Lit silicon under a power cap: predicting the response of a server die

A server die has a power budget of 300 W. Its design is moved to a process in which every linear dimension is smaller by a factor S = 1.4. The die area stays the same, the clock frequency rises by S, and the supply voltage does not change. What fraction of the die can run at full frequency, and how does that fraction respond when one condition is altered?

The conditions to be altered are the number of shrinks, the budget, the frequency, the voltage, the leakage and the coolant temperature. For each one, the response is first considered by reasoning and then calculated.

1. The scaling law

Conventions. S > 1 divides lengths. The lit fraction φ is the fraction of circuit nodes clocked at full frequency. The remaining nodes are dark: their clock is stopped and they draw no switching power. Nodes and switching activity are spread uniformly, so φ is also a fraction of the area. Leakage is set to zero until section 6.

Energy of one switching event. Let a node of capacitance C be charged from 0 to V through a resistance. The supply delivers the charge CV at voltage V, hence the energy CV². The node then stores CV²/2, and the other half has become heat. Discharge turns the stored half into heat as well. One charge-discharge pair therefore dissipates CV².

If N nodes each make a such pairs per clock cycle on average, the full-die switching power at frequency f is

P_full = a N C V² f.

Now scale each factor.

• Nodes: each circuit occupies 1/S² of its former area. At fixed die area, N grows by S².

• Capacitance: treat the node and its surroundings as conductors separated by linear dielectrics of unchanged permittivity. Shrink all their dimensions by S at fixed voltages. The field grows by S and the conductor surface falls by S², so the charge, and with it C, falls by S. This covers gates and wires alike, provided that wire lengths and dielectric thicknesses shrink too.

• Frequency: f grows by S.

• Voltage and activity: V and a stay fixed.

The product of the factors is S² · (1/S) · S = S². With P₀ for the full-die power before the shrink,

P_full = S² P₀.

When this exceeds the budget P_b, the lit fraction follows from φ P_full = P_b:

φ = P_b/(S² P₀).

Assume that the die before the shrink used its budget exactly, with P₀ = 300 W. Then φ = 1/S². After the shrink, the fully lit die would draw 588 W, and the lit fraction is 0.510. The dark fraction is 0.490.

To alter one condition at a time, it helps to leave frequency and voltage free. Let r be the frequency and v the supply voltage, each divided by its value before the shrink. Then

P_full = P₀ S r v²,  φ = P_b/(P₀ S r v²),

as long as the second expression does not exceed 1. If it does, the whole die can be lit and φ = 1. The base case is r = S and v = 1.

2. Change one: a second shrink

The design is shrunk once more by the same factor S. Frequency again rises by S, and voltage again stays fixed.

Reasoning. The second shrink repeats the first, so it multiplies the full-die power by another S². The budget has not moved. The lit fraction must fall, and by the same factor as before. It is the ratio that repeats, not the difference: the second shrink removes the same share of what was still lit.

Calculation. The total shrink is S², so

φ = 1/(S²)² = 1/S⁴ = 0.260.

The lit fraction goes from 0.510 to 0.260.

The number of lit nodes is φN. Since N grows by S² per shrink and φ falls by S², this number does not change. Every node added by the shrink is matched by a dark one. What improves is the rate at which the lit nodes work, because their frequency has risen by S.

3. Change two: a larger budget

Return to a single shrink. Better cooling and power delivery raise the budget from 300 W to 360 W, while the circuits stay as they are.

Reasoning. Each lit part of the die draws the same power as before. A larger budget therefore lights more of the die, in direct proportion. The budget has risen by 20 percent, so φ must rise by the same percentage of its own value. It does not rise by that many percentage points of the die area.

Calculation.

φ = 360 W / 588 W = 0.612.

The gain is 0.102 of the die area. To light everything, the budget would have to equal P_full, which is S² times the original budget. Each further shrink under the same rules multiplies that requirement by S² again.

4. Change three: the frequency is frozen

The die is shrunk once at the original budget, but its clock stays at the old frequency. Thus r = 1 instead of r = S.

Reasoning. Switching power is proportional to frequency. Giving up the frequency rise removes one factor S from the full-die power, so the lit fraction must grow by S. Some silicon stays dark, because the node count has grown by S² while the capacitance per node has fallen by S alone.

Calculation.

φ = P_b/(P₀ S) = 1/S = 0.714.

The lit fraction rises from 0.510 to 0.714.

Does the die also do more work? Measure work by the number of switching events per second, φ a N f. Each event costs CV², so under a fully used budget

φ a N f = P_b/(C V²).

Frequency has dropped out of the right-hand side. Relative to the die before the shrink, the event rate is larger by S, whether the clock was raised or frozen:

• raised clock: (1/S²) · S² · S = S;

• frozen clock: (1/S) · S² · 1 = S.

The frozen clock lights more silicon, and each lit node works more slowly by the same factor. The frequency thus decides how a fixed event rate is spread over the area.

Carrying the argument further gives the frequency at which the entire die is lit. Setting φ = 1 yields r = 1/S, which is 0.714 of the frequency before the shrink. The event rate is still larger by S.

5. Change four: a lower supply voltage

The clock is again raised by S, and the budget is the original one. The supply is lowered to 0.9 of its former value. The circuits are assumed to meet their timing at this voltage, so that r = S still holds.

Reasoning. The energy per event varies as V². A lower voltage makes every event cheaper and must enlarge the lit fraction. For a small reduction, φ rises by twice the relative change of voltage. That suggests a gain of 20 percent. The function 1/v² is convex, however, and lies above its tangent at v = 1. The true gain must therefore be somewhat larger than this estimate.

Calculation.

φ = 1/(S² v²) = 0.630,

which is a gain of 23.5 percent over the base case. Unlike the frozen clock, this change also raises the event rate by the same percentage, because P_b/(CV²) contains the voltage.

How far must the voltage fall for the whole die to be lit at the raised clock? Setting S² v² = 1 gives v = 1/S = 0.714. This is the constant-field case, in which voltage shrinks together with length. Full-die power at fixed area then stays constant, and no dark silicon appears. The factor S² in the base case is thus the square of the voltage reduction that did not take place.

6. Change five: dark silicon that leaks

So far, dark regions have drawn no power. Now their clock is stopped but their supply stays connected, so lit and dark regions leak alike. Voltage and clock return to the base case. The leakage of the whole die is assumed to be L₀ = 40 W at the die temperature reached when the total power equals the budget.

Reasoning. Leakage is charged to the budget before the first node switches. Darkening a region does not switch off its leakage, since its supply stays connected. The lit fraction must fall, and its relative loss must equal the share of the budget taken by leakage, here 13.3 percent.

Calculation. The power balance is now φ P_full + L₀ = P_b, so

φ = (P_b − L₀)/P_full = 0.442.

The lit fraction falls from 0.510 to 0.442. This leaky die is the starting point for the last change.

7. Change six: warmer coolant

The coolant inlet becomes warmer by Δ = 10 K. Three further premises are needed.

• The die has one uniform temperature, which exceeds the inlet temperature by R times the total power. The thermal resistance is assumed to be R = 0.15 K/W.

• Leakage depends on temperature as L = L₀ exp(τ/θ), where τ is the rise of die temperature above its value in section 6. The assumed temperature scale is θ = 30 K.

• The switching power of a lit node does not depend on temperature.

Since the die had total power P_b before the inlet warmed, its temperature rise afterwards is

τ = Δ + R (P − P_b),

where P is the new total power. The response depends on what the controller holds constant.

7a. The controller holds total power

Reasoning. With P = P_b, the die warms by exactly Δ. Leakage rises, and switching power must make room for it, so φ falls. There is no runaway: any extra leakage is offset by less switching, the total heat stays the same, and the loop from leakage through temperature back to leakage is cut.

Calculation. Leakage becomes L₀ exp(Δ/θ) = 55.8 W, and

φ = (P_b − L₀ exp(Δ/θ))/P_full = 0.415.

The loss is 0.027 of the die area.

7b. The controller holds die temperature

Reasoning. With τ = 0, leakage stays at L₀. The warmer coolant can carry away less heat at the same die temperature, so the total power must fall by Δ/R. All of this reduction comes out of switching, and φ falls.

Is the loss larger or smaller than in 7a? For a small Δ, the power taken from switching is L₀Δ/θ in 7a and Δ/R here. Their ratio is

g = R L₀/θ = 0.200.

Since g is below 1, holding temperature costs more lit area than holding power when Δ is small. The calculation must show whether this order survives at the given Δ.

Calculation. The permitted power is P_b − Δ/R = 233 W, and

φ = (P_b − Δ/R − L₀)/P_full = 0.329.

The order does survive: this lit fraction is smaller than the one in 7a.

7c. The controller holds the lit fraction

Reasoning. Switching power is now constant, and nothing offsets the extra leakage. The warmer inlet raises leakage, the leakage heats the die, and the heat raises leakage again. Total power must exceed the budget, and the excess must be larger than the leakage increase of 7a, because the die warms by more than Δ.

The strength of the loop follows from the balance. Let y = L/L₀. The excess power is P − P_b = L₀(y − 1), so τ/θ = ln y becomes

ln y = Δ/θ + g (y − 1).

Differentiating at y = 1 gives dy/dΔ = (1/θ)/(1 − g). Without the loop it would be 1/θ. For a small inlet change, feedback therefore multiplies the leakage increase by 1/(1 − g) = 1.25. The quantity g is the loop gain at the starting point.

Calculation. For the full inlet change, rearrange the balance:

−g y exp(−g y) = −g exp(Δ/θ − g).

The Lambert function W is defined by W(x) exp(W(x)) = x. Hence

y = −W(−g exp(Δ/θ − g))/g.

A steady state exists if g exp(Δ/θ − g) does not exceed 1/e. Here the left side is 0.229 and the limit is 0.368, so it exists.

The principal branch, with W ≥ −1, is the right one. Just after the inlet warms, the die produces more heat than it sheds, and its temperature climbs until the two first balance. At that first balance, the heat produced cannot be growing faster with temperature than the heat removed. This requires g y ≤ 1, which is W ≥ −1.

The result is y = 1.56. Leakage reaches 62.5 W, and total power is 322 W, an excess of 22.5 W over the budget. In 7a, leakage rose by 15.8 W. The difference between these two increases is the work of the feedback loop.

Leakage pulls away ever more steeply when the lit fraction is held, while it rises moderately at held total power and stays level at held die temperature. The leakage of the whole die is plotted against the inlet change Δ, with L₀ = 40 W, R = 0.15 K/W and θ = 30 K fixed. The steepest curve stops near Δ = 24.3 K, where g exp(Δ/θ − g) reaches 1/e and, beyond it, no steady state exists.

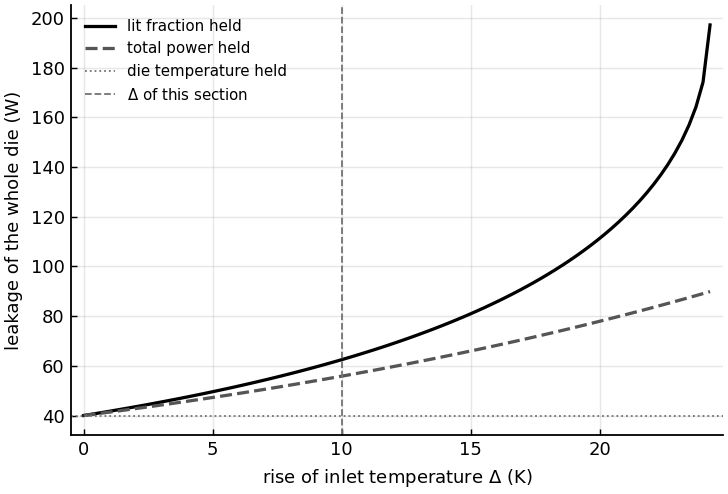

8. The responses side by side

Lit fraction after one shrink, unless stated otherwise:

• base case: 0.510
• second shrink: 0.260
• budget raised to 360 W: 0.612
• frequency frozen: 0.714
• voltage lowered to 0.9 of its value: 0.630
• leakage included: 0.442
• leakage included, warmer coolant, power held: 0.415
• leakage included, warmer coolant, temperature held: 0.329

The signs follow from one question: does the change raise the power available for switching, or the power a fully lit die would need? The first enlarges φ in proportion, and the second reduces it in inverse proportion. The sizes follow from the exponents in P₀ S r v²: one for frequency, two for voltage, and two for a shrink in which frequency rises with S. Leakage and coolant temperature act through the numerator, the power available for switching.